# Poisson distribution of Franck–Condon factors for displaced harmonic oscillators

## Premises and conventions

**Student:** The claim is that the vibrational bands of a diatomic molecule absorbing from $v''=0$ follow a Poisson distribution in $v'$. Two potential curves contain no random events to count, so the distribution has to come out of the wavefunctions. From which premises?

**Lecturer:** From four. A double prime labels the lower electronic state and a single prime the upper one; primes do not denote derivatives. The internuclear distance is $R$, its equilibrium values are $R_e''$ and $R_e'$, and the reduced mass is $\mu=m_1m_2/(m_1+m_2)$. Define the coordinate $x=R-R_e''$ and the bond-length change $d=R_e'-R_e''$, which is positive when the bond lengthens.

1. Each state is a Born–Oppenheimer product $\psi(r;R)\,\chi(x)$ of an electronic function, with electron coordinates $r$, and a vibrational function. We consider one lower and one upper electronic function.
2. Both potential curves are parabolas with the same angular frequency $\omega$, and $x$ runs over the whole real line.
3. The electronic transition dipole is nonzero and independent of $R$. This is the Condon approximation.
4. Every molecule starts in $v''=0$ and absorbs by an electric-dipole transition, treated to first order in the light field. The molecular axes are fixed and randomly oriented.

With $T_e>0$ the energy of the upper minimum above the lower one, premise 2 reads

$$V''(x)=\tfrac12\mu\omega^2x^2,\qquad V'(x)=T_e+\tfrac12\mu\omega^2(x-d)^2. \tag{1}$$

**Student:** A distance cannot be negative, yet your $x$ runs to minus infinity. And with fixed axes you have removed rotation.

**Lecturer:** Both choices belong to the definition of the model, and the results are statements about that model. The infinite range makes the vibrational functions those of the harmonic oscillator, and the fixed axis makes each band a single line. Write $n$ for $v'$. The initial level lies at $\tfrac12\hbar\omega$ and the final level at $T_e+(n+\tfrac12)\hbar\omega$. The zero-point energies cancel in the difference, so band $n$ absorbs photons of energy

$$E_n=E_0+n\hbar\omega,\qquad E_0=T_e. \tag{2}$$

## From the transition dipole to an overlap

**Student:** Light couples to the dipole moment. Why should an overlap of vibrational functions, with no operator between them, decide anything?

**Lecturer:** Take the matrix element of the dipole operator $\hat{\mathbf p}$ between the product states of premise 1, and integrate over the electrons first:

$$\mathbf M_n=\int\chi_n'(x)\,\mathbf M_e(R)\,\chi_0''(x)\,dx,\qquad \mathbf M_e(R)=\int\psi'^{*}\,\hat{\mathbf p}\,\psi''\,dr .$$

The vibrational functions are chosen real and normalised. The nuclear part of $\hat{\mathbf p}$ contributes nothing to $\mathbf M_e$, because it does not act on the electrons and the two electronic functions are orthogonal at each $R$. By premise 3, $\mathbf M_e$ is a constant and leaves the integral:

$$\mathbf M_n=\mathbf M_e\,I_n,\qquad I_n=\int_{-\infty}^{\infty}\chi_n'(x)\,\chi_0''(x)\,dx. \tag{3}$$

The Franck–Condon factor is defined as $q(v',0)\equiv q_n=I_n^2$. Thus $|\mathbf M_n|^2=|\mathbf M_e|^2q_n$, and the dipole operator sits in a factor common to all the bands.

**Student:** But oscillator functions with different quantum numbers are orthogonal. Then $I_n$ should vanish for every $n\ge1$.

**Lecturer:** Orthogonality holds among the eigenfunctions of one Hamiltonian. Here $\chi_0''$ belongs to a well centred at $x=0$ and $\chi_n'$ to a well centred at $x=d$. Your argument applies when $d=0$, where it gives $q_0=1$ and $q_n=0$ for all other $n$. The general formula must reproduce that case.

## Evaluating the overlap

**Student:** The integral contains a mass, a frequency, a displacement and Planck's constant. A Poisson distribution has one parameter.

**Lecturer:** Scaling the coordinate combines them. Introduce the oscillator length, the scaled displacement and the Huang–Rhys factor:

$$\ell=\sqrt{\frac{\hbar}{\mu\omega}},\qquad \Delta=\frac d\ell,\qquad S=\frac{\Delta^2}{2}=\frac{\mu\omega d^2}{2\hbar}. \tag{4}$$

Measure position from the upper minimum with $z=(x-d)/\ell$, so that $x/\ell=z+\Delta$. The upper vibrational Hamiltonian becomes $T_e+\tfrac12\hbar\omega(-\partial_z^2+z^2)$, and the lower one has the same oscillator form in $z+\Delta$. The normalised eigenfunctions we need are

$$\chi_n'=\frac{H_n(z)\,e^{-z^2/2}}{\sqrt{2^n\,n!\,\sqrt\pi\,\ell}},\qquad \chi_0''=\frac{e^{-(z+\Delta)^2/2}}{\sqrt{\sqrt\pi\,\ell}} .$$

The Hermite polynomials $H_n$, and with them the signs of the functions, are fixed by the generating function

$$e^{2zt-t^2}=\sum_{n=0}^{\infty}H_n(z)\,\frac{t^n}{n!}. \tag{5}$$

Insert the two functions into (3). The factor $\ell$ from $dx=\ell\,dz$ cancels the one from the normalisations, leaving

$$I_n=\frac{J_n}{\sqrt{2^n\,n!\,\pi}},\qquad J_n=\int_{-\infty}^{\infty}H_n(z)\,e^{-z^2/2-(z+\Delta)^2/2}\,dz. \tag{6}$$

The four quantities you listed now enter through the single number $\Delta$.

**Student:** That still leaves a different integral for each $n$. Working out the first few would not prove a general law.

**Lecturer:** Equation (5) handles them together. Replace $H_n(z)$ in $J_n$ by the generating function and define

$$G(t)=\int_{-\infty}^{\infty}e^{2zt-t^2}\,e^{-z^2/2-(z+\Delta)^2/2}\,dz .$$

By (5), the $n$th derivative of $e^{2zt-t^2}$ with respect to $t$, taken at $t=0$, is $H_n(z)$. Hence $J_n$ is the $n$th derivative of $G$ at $t=0$.

**Student:** You have differentiated under an integral over an infinite range. What allows that?

**Lecturer:** For $|t|\le1$, each derivative of the integrand is bounded by a polynomial in $|z|$ times $e^{-z^2+(2+|\Delta|)|z|}$. That bound is integrable and independent of $t$, so dominated convergence permits the exchange.

Now collect the exponent and complete the square in $z$:

$$-z^2+(2t-\Delta)z-t^2-\frac{\Delta^2}{2}=-\left(z-t+\frac\Delta2\right)^2+\left(t-\frac\Delta2\right)^2-t^2-\frac{\Delta^2}{2}.$$

Outside the first square the terms in $t^2$ cancel, and what remains is $-\Delta t-\Delta^2/4$. The shifted Gaussian integrates to $\sqrt\pi$, so

$$G(t)=\sqrt\pi\;e^{-\Delta^2/4}\,e^{-\Delta t}.$$

Each derivative brings down a factor $-\Delta$, giving $J_n=\sqrt\pi\,(-\Delta)^ne^{-\Delta^2/4}$. Substitution into (6) yields

$$I_n=\frac{1}{\sqrt{n!}}\left(-\frac{\Delta}{\sqrt2}\right)^{n}e^{-\Delta^2/4}. \tag{7}$$

Square this and use $S=\Delta^2/2$:

$$\boxed{\,q(v',0)=e^{-S}\,\frac{S^{v'}}{v'!}\,} \tag{8}$$

This is the Poisson distribution with parameter $S$. As $d\to0$ it gives $q_0\to1$ and $q_n\to0$ for $n\ge1$, which is your orthogonality result. From here on take $d\ne0$, so that $S>0$.

## Sum, mean and variance

**Student:** A formula of Poisson shape is not yet a probability distribution. What are these the probabilities of?

**Lecturer:** The functions $\chi_n'$ form a complete orthonormal set, and by (3) the $I_n$ are the coefficients in the expansion $\chi_0''=\sum_nI_n\chi_n'$. By the Born rule, $q_n$ is the probability of finding level $n$ when the unchanged initial wavefunction is placed in the upper well. The exponential series confirms the normalisation:

$$\sum_{n=0}^\infty q_n=e^{-S}e^{S}=1 .$$

It follows that $\sum_n|\mathbf M_n|^2=|\mathbf M_e|^2$. A displacement redistributes the squared transition dipole among the bands and leaves the total unchanged.

For the moments, use the recurrence contained in (8):

$$n\,q_n=S\,q_{n-1}\qquad(n\ge1). \tag{9}$$

Summing it over $n$ gives the mean, and applying it twice gives the next moment:

$$\langle n\rangle=S\sum_{n\ge1}q_{n-1}=S,\qquad \langle n(n-1)\rangle=S^2\sum_{n\ge2}q_{n-2}=S^2 .$$

Therefore $\langle n^2\rangle=S^2+S$, and

$$\langle v'\rangle=S,\qquad \operatorname{Var}(v')=\langle n^2\rangle-\langle n\rangle^2=S. \tag{10}$$

By (2), the band energies weighted with $q_n$ have the mean and standard deviation

$$\bar E=E_0+S\hbar\omega,\qquad s_E=\sqrt S\,\hbar\omega. \tag{11}$$

**Student:** All of that inherits any slip in the Gaussian integral. If the factor of two in $S$ were wrong, the sums would not reveal it.

**Lecturer:** Then derive (11) without the overlaps. The two vibrational Hamiltonians have the same kinetic energy, so they differ by the difference of the potentials in (1):

$$\hat H'=\hat H''+T_e+\tfrac12\mu\omega^2d^2-\mu\omega^2d\,x .$$

By (4), $\tfrac12\mu\omega^2d^2=S\hbar\omega$. Since $\hat H''\chi_0''=\tfrac12\hbar\omega\,\chi_0''$, we obtain

$$\left(\hat H'-\tfrac12\hbar\omega\right)\chi_0''=\left(E_0+S\hbar\omega-\mu\omega^2d\,x\right)\chi_0'' .$$

The operator on the left has the eigenvalues $E_n$, which occur in the state $\chi_0''$ with probabilities $q_n$. The density $|\chi_0''|^2$ is a Gaussian with $\langle x\rangle=0$ and $\langle x^2\rangle=\ell^2/2$. The expectation value of the operator is therefore $E_0+S\hbar\omega$. Its variance is the squared norm of the remaining term:

$$(\mu\omega^2d)^2\,\frac{\ell^2}{2}=\frac{\mu\omega d^2}{2\hbar}\,(\hbar\omega)^2=S\,(\hbar\omega)^2 .$$

Both agree with (11), including the factor of two.

This route also gives the two moments a meaning. The mean $\bar E$ equals $V'(0)-V''(0)$, the vertical gap at the lower equilibrium distance. The width $s_E$ is the magnitude of the upper curve's slope there, $\mu\omega^2|d|$, times the zero-point spread $\ell/\sqrt2$ of the bond length.

## The strongest band

**Student:** If the mean is $S$, the largest factor should belong to the integer nearest to $S$.

**Lecturer:** The mean does not locate the maximum; the ratio of neighbours does. From (9),

$$\frac{q_n}{q_{n-1}}=\frac Sn. \tag{12}$$

The factors rise from $n-1$ to $n$ when $n<S$ and fall when $n>S$. If $S$ is not an integer, the last rise ends at

$$n_*=\lfloor S\rfloor, \tag{13}$$

the greatest integer not exceeding $S$, and this is the single maximum. For $S<1$ it is the 0–0 band. If $S$ is a positive integer, the ratio equals one at $n=S$, and the levels $S-1$ and $S$ share the maximum.

In either case $0\le\bar E-E_{n_*}<\hbar\omega$. The band $n_*$ lies at the vertical energy or less than one quantum below it, which is the Franck–Condon principle in quantitative form for this model.

Which band has the largest factor as the displacement grows? The plot shows the factors (8) for $v'=0$ to 5 against their only parameter, $S$: the lead passes from $n-1$ to $n$ where their curves cross at $S=n$, and the leading factor shrinks as the distribution spreads over more bands. The vertical line marks $S$ = 2.64 for the model of CO treated below, where the curve for $v'=2$ lies highest.

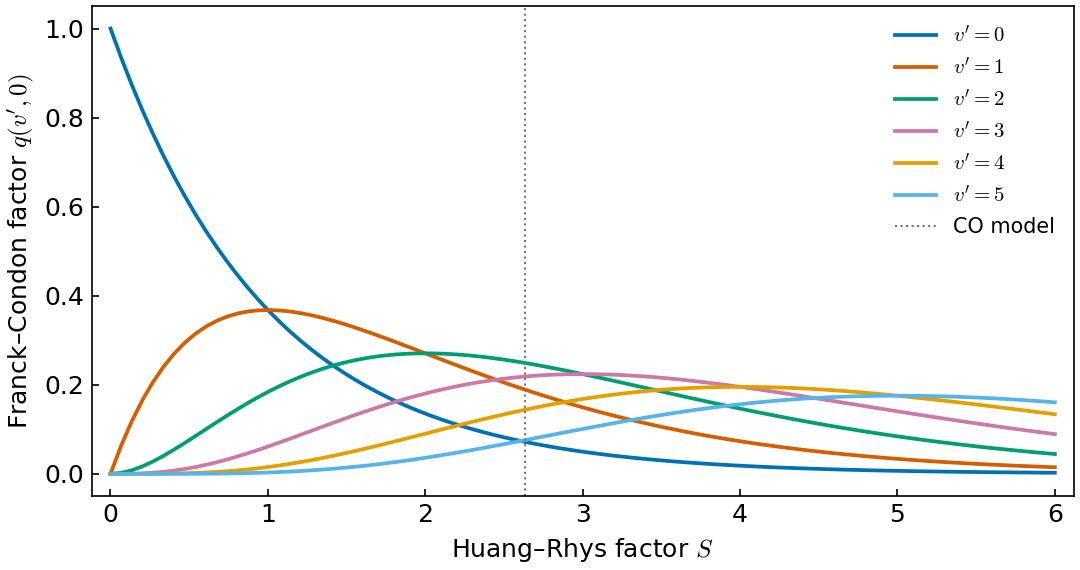

**Student:** You keep ranking Franck–Condon factors, but an absorption spectrum gives cross-sections. Are those proportional to $q_n$?

**Lecturer:** They contain a further factor, the photon energy. Take light of photon energy $E$ whose electric field has amplitude $\mathcal E$ and makes an angle $\theta$ with the transition dipole. The absorbing part of the perturbation has a matrix element of magnitude $\tfrac12\mathcal E|\mathbf M_n\cos\theta|$. Under premise 4, Fermi's golden rule applies and $\cos^2\theta$ averages to $1/3$, so the rate per molecule is

$$W_n=\frac{2\pi}{\hbar}\,\frac{\mathcal E^2|\mathbf M_n|^2}{12}\,\delta(E-E_n).$$

In SI units the photon flux is $\varepsilon_0c\,\mathcal E^2/(2E)$. The cross-section is the rate divided by the flux. Its integral over $E$, which we call the band area, is

$$A_n=\frac{\pi|\mathbf M_e|^2}{3\varepsilon_0\hbar c}\,E_n\,q_n. \tag{14}$$

Thus the Poisson distribution describes the reduced areas $A_n/E_n$, once their sum is normalised to one.

**Student:** Then the band with the largest area need not be $n_*$.

**Lecturer:** It need not, but we can bound the shift. With $b=E_0/\hbar\omega>0$, equations (2), (12) and (14) give

$$\frac{A_n}{A_{n-1}}=\frac Sn\,\frac{E_n}{E_{n-1}}=\frac Sn\left(1+\frac1{b+n-1}\right). \tag{15}$$

For $1\le n\le n_*$, the first factor is at least one and the bracket exceeds one, so the areas rise. For $n\ge2$, the bracket is smaller than $1+1/(n-1)=n/(n-1)$, so the whole ratio is smaller than $S/(n-1)$. That is below one for $n\ge n_*+2$, so there the areas fall. The largest area therefore belongs to $n_*$ or to $n_*+1$, and evaluating (15) at $n=n_*+1$ decides between them.

## Recovering the bond-length change

**Student:** Suppose I have the spectrum and want $d$. I do not know $\mathbf M_e$, so I cannot turn an area into a Franck–Condon factor.

**Lecturer:** The dipole cancels in a ratio. Setting $n=1$ in (12) and (15) gives

$$S=\frac{q(1,0)}{q(0,0)}=\frac{A_1}{A_0}\,\frac{E_0}{E_1}. \tag{16}$$

The band spacing supplies $\hbar\omega=E_1-E_0$, and the masses supply $\mu$. Solving (4) for the displacement then gives

$$\boxed{\,|d|=\sqrt{\frac{2\hbar}{\mu\omega}\,\frac{q(1,0)}{q(0,0)}}=\ell\sqrt{2S}\,} \tag{17}$$

**Student:** Why the absolute value? The overlap (7) knows whether the bond lengthens or shortens.

**Lecturer:** Reversing $d$ multiplies $I_n$ by $(-1)^n$, and the areas contain $I_n^2$. The band energies (2) do not contain $d$ at all. The displacements $d$ and $-d$ therefore produce the same spectrum under our premises, and no analysis of these positions and areas can distinguish them.

**Student:** Equation (17) returns a number for any two bands I feed it, whether or not the premises hold. How could a spectrum contradict the model?

**Lecturer:** Through the further bands. Equation (2) requires equal spacings, and (15) requires

$$n\,\frac{A_n}{A_{n-1}}\,\frac{E_{n-1}}{E_n}=S$$

to have the same value for every $n\ge1$. By (10), that value must also equal both the mean and the variance of the normalised reduced areas. A spectrum that fails one of these conditions violates at least one premise.

**Student:** Perhaps equal frequencies are a mere convenience, and unequal ones would give a Poisson law with a modified $S$.

**Lecturer:** A counterexample rules that out. Take $d=0$ and $\omega'=\rho\,\omega''$ with $\rho\ne1$. The function $\chi_1'$ is odd and $\chi_0''$ is even, so $q_1=0$. A Poisson distribution with $q_1=0$ has $S=0$ and hence $q_0=1$. But with $y=x\sqrt{\mu\omega''/\hbar}$, the overlap of the two ground-state Gaussians gives

$$q_0=\left[\frac{\rho^{1/4}}{\sqrt\pi}\int_{-\infty}^{\infty}e^{-(1+\rho)y^2/2}\,dy\right]^2=\frac{2\sqrt\rho}{1+\rho}.$$

This is less than one, because $1+\rho-2\sqrt\rho=(1-\sqrt\rho)^2>0$. No value of $S$ fits both factors, so the condition of equal frequencies cannot be dropped from premise 2.

## Numerical illustration: a model of CO A–X absorption

**Student:** Then applying this to the A–X absorption of carbon monoxide from $v''=0$ means imposing one frequency on both states.

**Lecturer:** Yes. We build a model with X as the lower state and A as the upper state, and take the atomic masses as given, 12 amu for carbon and 16 amu for oxygen. Three round parameters are assumed: a common vibrational wavenumber $\tilde\nu=\omega/2\pi c$ of 1800 cm⁻¹, a bond lengthening $d$ of 0.12 Å, and a 0–0 wavenumber $E_0/hc$ of 65000 cm⁻¹. The results below belong to this model and are not measured properties of CO.

The reduced mass is 6.857 amu and the angular frequency is 3.39 × 10¹⁴ s⁻¹. Equation (4) gives an oscillator length $\ell$ of 0.0523 Å, a scaled displacement $\Delta$ of 2.30, and a Huang–Rhys factor $S$ of 2.64. Equations (2), (8) and (14) then give the progression:

| $v'$ | $E_{v'}/hc$ (cm⁻¹) | $q(v',0)$ | $A_{v'}/A_2$ |
|---|---|---|---|
| 0 | 65000 | 0.0717 | 0.273 |
| 1 | 66800 | 0.1889 | 0.739 |
| 2 | 68600 | 0.2489 | 1 |
| 3 | 70400 | 0.2187 | 0.902 |
| 4 | 72200 | 0.1441 | 0.609 |
| 5 | 74000 | 0.0760 | 0.329 |
| 6 | 75800 | 0.0334 | 0.148 |
| 7 | 77600 | 0.0126 | 0.057 |

These eight factors sum to 0.9942. The full distribution of $v'$ has mean and variance both equal to 2.64. By (11), the vertical transition lies at 69745 cm⁻¹, and the standard deviation about it is 2922 cm⁻¹.

**Student:** Rounding $S$ to the nearest integer would have picked $v'=3$, but the largest factor is at $v'=2$, as (13) requires. Does the photon-energy factor move the maximum up?

**Lecturer:** Not for these parameters. The ratio $q_3/q_2=S/3$ is 0.879, and (15) raises it to an area ratio $A_3/A_2$ of 0.902. That is still below one, so the 2–0 band also has the largest area.

**Student:** Now I run it backwards from the first two bands. Their area ratio $A_1/A_0$ is 2.71. If I take that directly for $S$, equation (17) gives 0.1217 Å, which exceeds the displacement we put in.

**Lecturer:** Your value is too large by the factor $\sqrt{E_1/E_0}$, an excess of 1.4 percent, because the areas still contain the photon energies. Multiply the area ratio by $E_0/E_1$, which is 0.9731, as (16) prescribes. This gives 2.64 for $q(1,0)/q(0,0)$, and (17) returns the model's bond-length change, with a magnitude $|d|$ of 0.1200 Å.